# How period-4 melting responds to the Ashkin–Teller coupling

## The model

Take a model chain of Rb atoms whose ordered phase has every fourth atom in a Rydberg state. Label the patterns starting on sites 0, 1, 2, 3 by Ising variables $(\sigma,\tau)=(+,+),(-,+),(-,-),(+,-)$. The period-4 density wave is then linear in $\sigma$ and $\tau$, and the period-2 wave is $P=\sigma\tau$. Translation by one site sends $(\sigma,\tau)\to(-\tau,\sigma)$; reflection about site 0 exchanges $\sigma$ and $\tau$.

Assume that, at zero temperature and long distances, melting is described by the quantum Ashkin–Teller chain, written with Pauli matrices as

$$H=-\sum_j\left(\sigma^z_j\sigma^z_{j+1}+\tau^z_j\tau^z_{j+1}+\lambda\,\sigma^z_j\sigma^z_{j+1}\tau^z_j\tau^z_{j+1}\right)-g\sum_j\left(\sigma^x_j+\tau^x_j+\lambda\,\sigma^x_j\tau^x_j\right),$$

with $0\le\lambda\le1$ and critical point $g=1$. A field of dimension $x$ has correlations decaying as $r^{-2x}$. We take two established results as premises. The critical theory is the $Z_2$ orbifold, a boson $\phi$ on a circle of radius $R$ with $\phi$ and $-\phi$ identified. The thermal field, which couples to $g-1$, has the Bethe-ansatz dimension

$$x_T=\frac{\pi}{2\arccos(-\lambda)}.$$

We raise $\lambda$ from an assumed 0.5 to an assumed 0.9. All numbers below belong to this model.

## The spectrum

For a ring of length $L$, velocity $v$ and inverse temperature $\beta$, set $\hbar=1$ and $q=e^{-2\pi v\beta/L}$. With the bulk energy removed, each state contributes $q^{x-1/12}$ to

$$Z_{\rm orb}=\tfrac12Z(R)+\left|\frac{\eta}{\theta_2}\right|+\left|\frac{\eta}{\theta_3}\right|+\left|\frac{\eta}{\theta_4}\right|,\qquad Z(R)=\frac1{\eta^2}\sum_{n,m\in\mathbb Z}q^{n^2/R^2+m^2R^2/4}.$$

Here $\eta=q^{1/24}\prod_{l\ge1}(1-q^l)$, and

$$\frac{\eta}{\theta_2}=\frac{q^{-1/12}}{2}\prod_{l\ge1}(1+q^l)^{-2},\qquad\frac{\eta}{\theta_{3,4}}=q^{1/24}\prod_{l\ge1}\left(1\pm q^{l-1/2}\right)^{-2}.$$

The factor $\tfrac12$ merges $(n,m)$ with $(-n,-m)$ into one field of dimension $n^2/R^2+m^2R^2/4$ and spin $nm$.

At $\lambda=0$ we have two independent Ising chains, corresponding to $R=2$. Their spins have dimension $1/8$, and their energy densities $\varepsilon_\sigma,\varepsilon_\tau$ have dimension 1. Thus $P$, with dimension $1/4$, is $(1,0)$. The product $P\times P$ contains the thermal field $\varepsilon_\sigma+\varepsilon_\tau$, which is therefore $(2,0)$. The crossover field $\varepsilon_\sigma-\varepsilon_\tau$ is the remaining $(0,1)$. Following these labels as $R$ varies gives

$$x_T=\frac4{R^2},\qquad x_P=\frac{x_T}{4},\qquad x_{\rm cross}=\frac1{x_T}.$$

## Change 1: raise the coupling

**Stop and predict.** Which dimensions rise, which fall, and which stay fixed? Look for $R$ in the partition function.

**Reasoning.** The last two terms of $Z_{\rm orb}$ contain no $R$. Together they begin with $2q^{1/24}=2q^{1/8-1/12}$. These are two twist fields, $\sigma$ and $\tau$, with weights $h=\bar h=1/16$, so $x_\sigma=h+\bar h=1/8$ along the whole line. For $\lambda<1$,

$$\frac{dx_T}{d\lambda}=-\frac{2x_T^2}{\pi\sqrt{1-\lambda^2}}<0.$$

Hence $x_T$ and $x_P$ fall by the same fraction, while $x_{\rm cross}$ rises.

**Calculation.**

| $\lambda$ | $x_\sigma$ | $x_T$ | $x_P$ | $x_{\rm cross}$ |
|---|---|---|---|---|
| 0.5 | $1/8$ | 0.750 | 0.188 | 1.33 |
| 0.9 | $1/8$ | 0.584 | 0.146 | 1.71 |

## Change 2: double the length

**Stop and predict.** The critical density structure factor peaks at wave vectors $\pi/2$ and $\pi$, in inverse lattice spacings. Which peak's growth with $L$ reveals $\lambda$?

**Reasoning.** A peak sums the correlations of its field. For large $L$ and $x<1/2$, it scales as $\int_0^L r^{-2x}\,dr\propto L^{1-2x}$. The $\pi/2$ peak involves the fixed $x_\sigma$. The $\pi$ peak involves $x_P$, so it grows faster at larger $\lambda$.

**Calculation.** Doubling $L$ multiplies the $\pi/2$ peak by $2^{3/4}$, or 1.68, at both couplings. The factor for the $\pi$ peak rises from 1.54 to 1.63.

## Change 3: halve a perturbation

Add a weak perturbation $w$, with the other relevant scaling fields retuned to zero. Rescaling space and time by $b$ turns it into $wb^{2-x}$. For $x<2$ it reaches order one at the length

$$\xi\propto|w|^{-1/(2-x)}.$$

Halving $w$ therefore multiplies $\xi$ by $2^{1/(2-x)}$.

**Stop and predict.** Does raising $\lambda$ increase this factor for a shift of $g$, a patterned laser detuning, or alternating atomic spacings?

**Reasoning.** The factor increases with $x$. Detuning couples to the Rydberg density, so a period-4 pattern selects $\sigma,\tau$ and a period-2 pattern selects $P$. Alternating spacings are odd under both translation and site reflection, as is $\varepsilon_\sigma-\varepsilon_\tau$. The factor thus falls for the shift of $g$ and the period-2 pattern, stays fixed for period 4, and rises for alternating spacings.

**Calculation.**

| Perturbation | Dimension | Factor at $\lambda$ = 0.5 | Factor at $\lambda$ = 0.9 |
|---|---|---|---|
| Shift of $g$ | $x_T$ | 1.74 | 1.63 |
| Period-4 detuning | $x_\sigma$ | 1.45 | 1.45 |
| Period-2 detuning | $x_P$ | 1.47 | 1.45 |
| Alternating spacings | $x_{\rm cross}$ | 2.83 | 11.2 |

The first row corresponds to the exponent $\nu=1/(2-x_T)$ falling from 0.800 to 0.706.

## Change 4: allow chirality

The term $\sigma\partial\tau-\tau\partial\sigma$, with $\partial$ the derivative along the chain, respects both translation and reflection. Our Ashkin–Teller premise sets its coefficient to zero.

**Stop and predict.** If a small coefficient is restored, does raising $\lambda$ make it more or less relevant?

**Reasoning.** At $\lambda=0$ this field has dimension $5/4$ and spin $\pm1$, and it is no total derivative. That identifies it with $(1,\pm1)$, so

$$x_{\rm ch}=\frac{x_T}{4}+\frac1{x_T}.$$

Since $dx_{\rm ch}/dx_T=1/4-1/x_T^2<0$ for $x_T\le1$, raising $\lambda$ raises $x_{\rm ch}$ and makes chirality less relevant.

**Calculation.** The dimension rises from 1.52 to 1.86. The factor gained in $\xi$ by halving the chiral coefficient rises from 4.25 to 136. The dimension reaches 2 at $x_T=4-2\sqrt3$, that is, at

$$\lambda_*=-\cos\frac{(2+\sqrt3)\pi}{4},$$

which equals 0.978. Both assumed couplings lie below $\lambda_*$, so weak chirality grows under rescaling and drives the chain away from the Ashkin–Teller point. For $\lambda_*<\lambda\le1$ it shrinks under rescaling.

The coupling $\lambda$ runs from 0 to 1 in the plot, which follows all five dimensions along the critical line $g=1$. As it grows, $x_\sigma$ stays at $1/8$, $x_T$ and $x_P$ fall, and $x_{\rm cross}$ and $x_{\rm ch}$ rise. Only $x_{\rm ch}$ passes 2, at the marked $\lambda_*$ = 0.978, while $x_{\rm cross}$ reaches 2 just at $\lambda=1$, where $x_P$ meets $x_\sigma$.

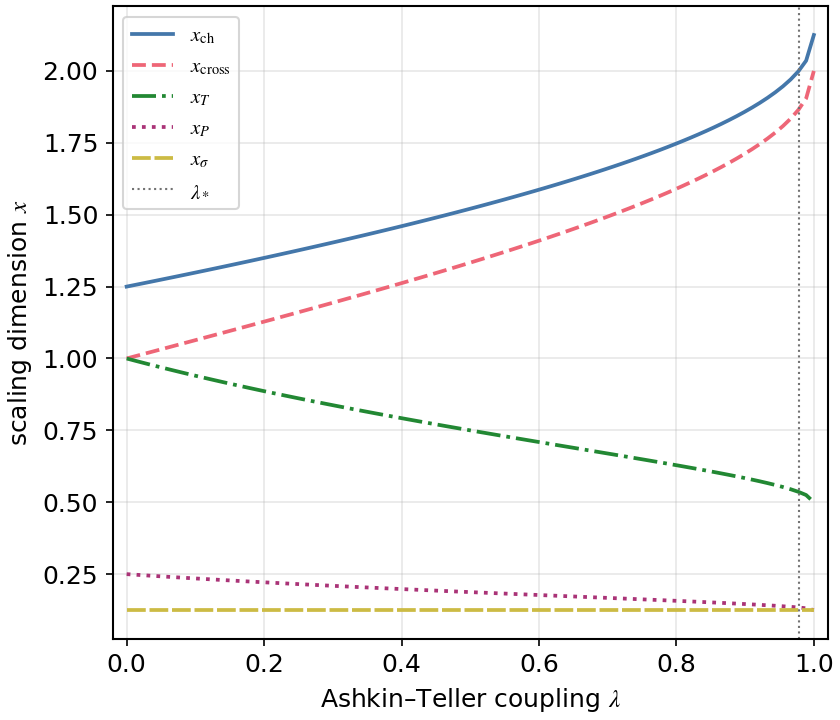

